# Appendix: Fluorine yield of stepwise NF₃ stripping in a stirred reactor

The yield $Y$ is the number of fluorine atoms released in a reactor per NF₃ molecule fed to it. For three successive irreversible first-order steps in a steady, perfectly stirred reactor,

$$Y=X_1+X_1X_2+X_1X_2X_3,\qquad X_i=\frac{k_it}{1+k_it}, \tag{A1}$$

where $k_i$ is the rate constant of step $i$ and $t$ is the actual residence time, formed with the volumetric flow that leaves the reactor. The derivation below starts from particle balances, repeats the result by following single nitrogen atoms, and then connects $t$ with the feed flow.

## A.1 Premises and conventions

The steps are

$$\mathrm{NF_3}\xrightarrow{k_1}\mathrm{NF_2}+\mathrm F,\qquad
\mathrm{NF_2}\xrightarrow{k_2}\mathrm{NF}+\mathrm F,\qquad
\mathrm{NF}\xrightarrow{k_3}\mathrm N+\mathrm F .$$

The number densities of NF₃, NF₂, NF and N are $n_1$, $n_2$, $n_3$ and $n_4$, so that $n_i$ belongs to the reactant of step $i$ for $i=1,2,3$. The premises are:

1. **First-order kinetics.** Step $i$ occurs $k_in_i$ times per unit volume and time, with $k_i>0$. If a collision partner takes part, such as an electron, its density is uniform and fixed and is contained in $k_i$.
2. **No return.** No reaction re-forms NF₃, NF₂ or NF, and no reaction other than the three steps consumes them.
3. **Perfect mixing and steady state.** All densities are uniform in the volume $V$ and constant in time. The outflow has the composition of the reactor contents and carries all species at the same velocity.
4. **Feed.** NF₃ enters at the rate $J$, in molecules per unit time. The feed contains no NF₂, NF, N or F.
5. **Particle count.** Released F and N atoms leave the reactor as atoms, and the carrier gas does not react.
6. **Gas law.** The neutral gas is ideal, has uniform temperature $T$ and pressure $P$, and carries the whole pressure.

Premises 1 to 4 suffice for equation (A1) at a given $t$. Premises 5 and 6 enter when $t$ is related to the feed flow and when $Y$ is converted into an outlet density of F atoms.

Let $Q$ be the volumetric flow at the outlet, measured at the temperature and pressure of the reactor. The actual residence time is

$$t=\frac VQ. \tag{A2}$$

The count $Y$ is a gross release: an atom is counted when its bond to nitrogen breaks. Under premise 5 it also equals the number of F atoms leaving the reactor per NF₃ molecule fed.

## A.2 Balances for the three reactants

**NF₃.** Molecules enter at the rate $J$, leave with the gas at the rate $Qn_1$, and react at the rate $k_1n_1V$. In the steady state the gain equals the loss:

$$J=Qn_1+k_1n_1V .$$

Equation (A2) gives $V=Qt$, so the right side is $Qn_1(1+k_1t)$. The unreacted outflow is therefore

$$Qn_1=\frac{J}{1+k_1t}. \tag{A3}$$

The total rate of step 1 in the reactor, called $R_1$, follows by multiplying this outflow by $k_1t$:

$$R_1=k_1n_1V=k_1t\,Qn_1=J\,\frac{k_1t}{1+k_1t}=JX_1. \tag{A4}$$

Thus $X_1$ is the fraction of the fed NF₃ that undergoes the first step, and $1-X_1=1/(1+k_1t)$ is the fraction that leaves intact.

**NF₂.** The feed contains no NF₂, so its source is step 1, at the rate $R_1$. Its losses are the outflow and step 2:

$$R_1=Qn_2+k_2n_2V=Qn_2(1+k_2t).$$

Solving for the outflow and multiplying by $k_2t$ gives the rate of step 2:

$$Qn_2=\frac{JX_1}{1+k_2t},\qquad
R_2=k_2t\,Qn_2=JX_1X_2. \tag{A5}$$

The factor $X_2$ is a conditional fraction. It refers to the NF₂ that has been formed, not to the NF₃ that has been fed.

**NF.** The source is step 2, and the losses are the outflow and step 3. The same two operations give

$$R_2=Qn_3(1+k_3t),\qquad
Qn_3=\frac{JX_1X_2}{1+k_3t},\qquad
R_3=JX_1X_2X_3. \tag{A6}$$

Each occurrence of any step releases one F atom. The total release rate is therefore $R_1+R_2+R_3$, and division by the NF₃ feed rate gives

$$Y=\frac{R_1+R_2+R_3}{J}=X_1+X_1X_2+X_1X_2X_3 .$$

This is equation (A1). A nested form displays the order of the steps:

$$Y=X_1\bigl[1+X_2(1+X_3)\bigr]. \tag{A7}$$

## A.3 Nitrogen and fluorine balances

The outlet flows can be expressed as fractions of the NF₃ feed. Let $f_m$ be the outflow of the species with $m$ remaining F atoms, divided by $J$. For NF₃, NF₂ and NF these fractions follow from (A3), (A5) and (A6). Bare nitrogen is formed at the rate $R_3$. Under premise 5 it leaves as atoms, so

$$f_3=1-X_1,\quad f_2=X_1(1-X_2),\quad
f_1=X_1X_2(1-X_3),\quad f_0=X_1X_2X_3. \tag{A8}$$

The nitrogen balance is a telescoping sum. The term $-X_1$ in $f_3$ cancels $+X_1$ in $f_2$, the term $-X_1X_2$ in $f_2$ cancels $+X_1X_2$ in $f_1$, and the last pair cancels likewise. Hence

$$f_3+f_2+f_1+f_0=1 .$$

The fluorine still bound to nitrogen at the outlet is, per NF₃ fed,

$$3f_3+2f_2+f_1
=3-3X_1+2X_1-2X_1X_2+X_1X_2-X_1X_2X_3=3-Y. \tag{A9}$$

Bound and released fluorine therefore add up to three atoms per NF₃ fed. The fraction of the supplied fluorine that is released is $Y/3$.

## A.4 The same result from single nitrogen atoms

A second derivation follows one nitrogen atom from its entry to its exit. The atom may be bound in NF₃, NF₂ or NF, or it may be free. By premise 3 the outflow removes the fraction $Q\,ds/V=ds/t$ of every species during a short time $ds$. The exit probability per unit time is therefore $1/t$, whatever the chemical state of the atom.

While the atom is in the reactant of step $i$, it reacts with probability $k_i$ per unit time and leaves with probability $1/t$ per unit time. The probability that neither event has happened a time $s$ after the formation or entry of that reactant is $e^{-(k_i+1/t)s}$. The probability that reaction comes before exit is the integral

$$\int_0^\infty k_i\,e^{-(k_i+1/t)s}\,ds
=\frac{k_i}{k_i+1/t}=\frac{k_it}{1+k_it}=X_i. \tag{A10}$$

Both event rates are independent of the atom's history. After each reaction the competition with exit starts afresh, so the successive probabilities multiply. The atom completes at least one step with probability $X_1$, at least two with probability $X_1X_2$, and all three with probability $X_1X_2X_3$.

The mean of a count that takes the values 0, 1, 2 or 3 is the sum of the probabilities that it is at least 1, at least 2 and at least 3. Since each completed step releases one F atom, this sum is the mean release per NF₃ molecule, in agreement with (A1).

## A.5 The result as an average over residence times

The exit probability $1/t$ per unit time also fixes the distribution of total residence times. The probability of remaining longer than $s$ is $e^{-s/t}$, so the probability density of the residence time is $e^{-s/t}/t$, and its mean is

$$\int_0^\infty \frac{s}{t}\,e^{-s/t}\,ds=t .$$

Since the exit rate does not depend on the chemical state, reaction progress as a function of $s$ can be calculated first and then averaged with this density.

Let $a(s)$, $b(s)$ and $c(s)$ be the probabilities that a nitrogen atom of age $s$ is in NF₃, NF₂ and NF. They obey

$$a'=-k_1a,\qquad b'=k_1a-k_2b,\qquad c'=k_2b-k_3c,$$

with $a(0)=1$ and $b(0)=c(0)=0$. For distinct rate constants the solutions are

$$a=e^{-k_1s},\qquad
b=\frac{k_1}{k_2-k_1}\left(e^{-k_1s}-e^{-k_2s}\right),$$

$$c=k_1k_2\left[\frac{e^{-k_1s}}{(k_2-k_1)(k_3-k_1)}
+\frac{e^{-k_2s}}{(k_1-k_2)(k_3-k_2)}
+\frac{e^{-k_3s}}{(k_1-k_3)(k_2-k_3)}\right].$$

The mean number of F atoms released up to age $s$ is $3-3a-2b-c$, because the three states retain three, two and one F atoms. The yield is thus

$$Y=\frac1t\int_0^\infty e^{-s/t}\,(3-3a-2b-c)\,ds. \tag{A11}$$

The integral can be evaluated from the differential equations. A bar denotes the average with weight $e^{-s/t}/t$. For a bounded function $g$, integration by parts gives

$$\overline{g'}=\frac{\bar g-g(0)}{t}.$$

Applied to the three equations in turn, this yields

$$\bar a=\frac1{1+k_1t},\qquad
\bar b=\frac{k_1t\,\bar a}{1+k_2t},\qquad
\bar c=\frac{k_2t\,\bar b}{1+k_3t}.$$

These averages equal $f_3$, $f_2$ and $f_1$ in (A8). By (A9), equation (A11) then returns (A1). The averaged equations contain no differences of rate constants, so this evaluation also covers equal constants.

## A.6 Consequences of the formula

**Monotonic growth and bounds.** Differentiation gives

$$\frac{dX_i}{dt}=\frac{k_i}{(1+k_it)^2}>0 .$$

Every term of (A1) is a product of positive increasing factors, so $Y$ increases with $t$. Since $0<X_i<1$ for finite $t>0$, equation (A7) also gives

$$X_1<Y<3X_1<3. \tag{A12}$$

The conversion of NF₃ in the first step therefore sets an upper bound on the yield, however large $k_2$ and $k_3$ are.

**Short residence time.** For small $t$, $X_1=k_1t-k_1^2t^2+O(t^3)$ and $X_1X_2=k_1k_2t^2+O(t^3)$, while the triple product is of third order. Hence

$$Y=k_1t+k_1(k_2-k_1)t^2+O(t^3). \tag{A13}$$

The initial slope contains the first rate constant alone. The curve $Y(t)$ starts with upward curvature if $k_2>k_1$ and with downward curvature if $k_2<k_1$.

**Long residence time.** For large $t$, $X_i=1-1/(k_it)+O(t^{-2})$. The constant $k_1$ occurs in three terms of (A1), $k_2$ in two and $k_3$ in one, so that

$$Y=3-\frac1t\left(\frac3{k_1}+\frac2{k_2}+\frac1{k_3}\right)+O(t^{-2}). \tag{A14}$$

**Order of the constants.** Exchanging the values of $k_1$ and $k_2$ leaves the second and third terms of (A1) unchanged. The yield before the exchange minus the yield after it is $X_1-X_2$. For a given pair of unequal values, the yield is therefore higher when the larger value belongs to the first step.

**Sensitivities.** From $k_i\,\partial X_i/\partial k_i=X_i(1-X_i)$, the relative sensitivities $E_i=\partial\ln Y/\partial\ln k_i$ at fixed $t$ are

$$E_1=1-X_1,\quad
E_2=\frac{X_1X_2(1+X_3)(1-X_2)}{Y},\quad
E_3=\frac{X_1X_2X_3(1-X_3)}{Y}. \tag{A15}$$

Because $Y$ depends on the products $k_it$, the relative sensitivity to the residence time is $E_1+E_2+E_3$.

## A.7 Actual and feed-based residence time

Each step turns one particle into two. The gas flow therefore grows inside the reactor, and a residence time calculated from the feed differs from $t$.

Let $y$ be the mole fraction of NF₃ in the feed, the rest being inert carrier gas. The total feed rate is $J/y$. Under premise 5, every released F atom adds one particle to the flow, so the total outflow of particles is

$$\frac Jy+JY=\frac Jy\,(1+yY). \tag{A16}$$

At the same $T$ and $P$, the volume flow of an ideal gas is proportional to its particle flow. Let $Q_0$ be the feed flow converted to reactor temperature and pressure, and let $t_0=V/Q_0$ be the feed-based time. Then $Q=Q_0(1+yY)$, and

$$t=\frac{t_0}{1+yY(t)}\qquad\text{or}\qquad t_0=t\,[1+yY(t)]. \tag{A17}$$

If $t$ is known, the second form gives $t_0$ directly. If $t_0$ is known, $t$ is the root of an implicit equation. The right side of the second form is continuous and strictly increasing in $t$, and it runs from zero to infinity. There is thus exactly one positive root for every positive $t_0$. The bounds $0<Y<3$ enclose it:

$$\frac{t_0}{1+3y}<t<t_0. \tag{A18}$$

Since $Y$ increases with time, inserting $t_0$ in place of $t$ into (A1) overestimates the yield for $y>0$.

The mole fraction of F atoms at the outlet is their flow $JY$ divided by the total flow (A16). Their partial pressure is consequently

$$p_{\mathrm F}=P\,\frac{yY}{1+yY}. \tag{A19}$$

The total particle outflow follows from the gas law as $PV/(k_{\mathrm B}Tt)$. Equating it to (A16) gives the NF₃ feed rate

$$J=\frac{y}{1+yY}\,\frac{PV}{k_{\mathrm B}Tt}. \tag{A20}$$

At fixed $k_i$ and $t$, pressure does not enter $Y$. It sets the particle flow and the density of F atoms.

## A.8 Numerical illustration

Consider a model source for cleaning a large-panel deposition chamber, operated at 8 Torr with an actual residence time of 30 ms. The feed is NF₃ in argon with an assumed NF₃ mole fraction of 0.5. The assumed source volume is 3000 cm³ and the assumed gas temperature is 1500 K. The rate constants in the table are assumed as well, so all results belong to this model source.

| Step | $k_i$ (s⁻¹), assumed | $k_it$ | $X_i$ | F atoms per NF₃ fed |
|---|---:|---:|---:|---:|
| NF₃ → NF₂ + F | 200 | 6 | 0.857 | 0.857 |
| NF₂ → NF + F | 400 | 12 | 0.923 | 0.791 |
| NF → N + F | 150 | 4.50 | 0.818 | 0.647 |

The last column contains the three terms of (A1). Their sum is

$$Y=X_1+X_1X_2+X_1X_2X_3,$$

with the value 2.30 F atoms per NF₃ molecule. The released share of the supplied fluorine is 76.5 %. The bound (A12) set by the first step is $3X_1$, or 2.57 atoms per molecule.

The sensitivities (A15) are $E_1$ = 0.143, $E_2$ = 0.0482 and $E_3$ = 0.0513. At this operating point, a small relative change of $k_1$ thus alters the yield more than the same relative change of $k_2$ or $k_3$.

Equation (A17) gives a feed-based time of 64.4 ms for the actual time of 30 ms. If 30 ms were instead the feed-based time, the root of (A17) would be an actual time of 15.5 ms, and the yield would fall to 1.86. The definition of the residence time must therefore accompany its value.

The plot below shows the yield against the residence time, read once as the actual and once as the feed-based time, for the rate constants of the table and an NF₃ mole fraction of 0.5. The same number of milliseconds gives a lower yield when it is a feed-based time, and both curves flatten as the time grows. The vertical line marks the time of 30 ms used in the comparison above.

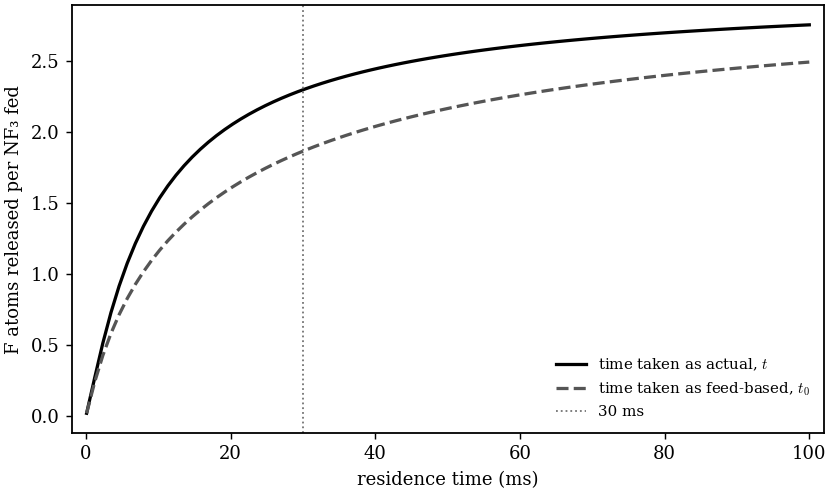

For the stated actual time, (A20) gives an NF₃ feed of 0.00199 mol/s. Multiplication by $Y$ gives an F-atom outflow of 0.00457 mol/s. By (A19), the partial pressure of F atoms is 4.28 Torr, which corresponds to a density $p_{\mathrm F}/(k_{\mathrm B}T)$ of 2.75 × 10¹⁶ cm⁻³ at the source outlet.